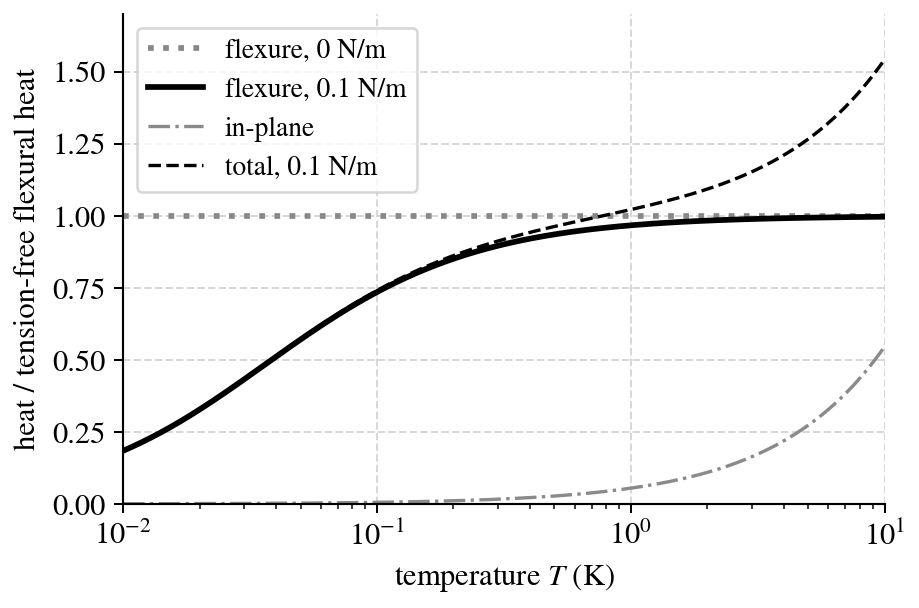

The figure shows the heat capacity per area of a suspended WSe₂ monolayer, calculated from harmonic long-wave vibrations with rough typical elastic constants. Every curve has been divided by the same reference, so read shapes as departures from it.

**1. Dotted line: the ruler.** In a tension-free sheet, out-of-plane (flexural) waves have frequency proportional to wavevector squared. The number of thermally excited modes then grows as $T$, and so does the heat capacity. Dividing by this law makes it flat. On this plot, horizontal means $C\propto T$.

**2. Dash-dotted curve: a different power.** Compare its heights at 1 K and 10 K. The ratio grows tenfold over one decade, so the in-plane heat capacity has one extra power of temperature: $C\propto T^2$. The upward bend comes from the logarithmic temperature axis.

**3. Solid curve: a change of power.** A tension of 0.1 N/m stiffens long flexural waves most, making them sound-like. Cooling leaves mainly these waves excited. Between 0.01 and 0.02 K the solid curve nearly doubles, so here flexure too is approaching $C\propto T^2$. Towards 10 K it flattens, and the linear law returns.

**4. Dashed curve: the sum.** Find where it crosses the dotted line, and read the temperature below. There, the solid curve's shortfall equals the dash-dotted curve's height, about 0.04 each. The total matches the tension-free flexural value because a loss and an addition cancel. One heat capacity measured at that temperature could not reveal either.

**5. Slope: the test.** Now go to the right edge. Flexure contributes about 1.00 with power 1, in-plane motion about 0.55 with power 2. The local power of the total is their weighted mean:

$$\frac{1.00\times1+0.55\times2}{1.55}\approx1.35.$$

A fractional power can therefore come from two ordinary contributions. The long-wave model is least secure at this edge: the real sheet's heat capacity at 10 K may be more than 10 % higher.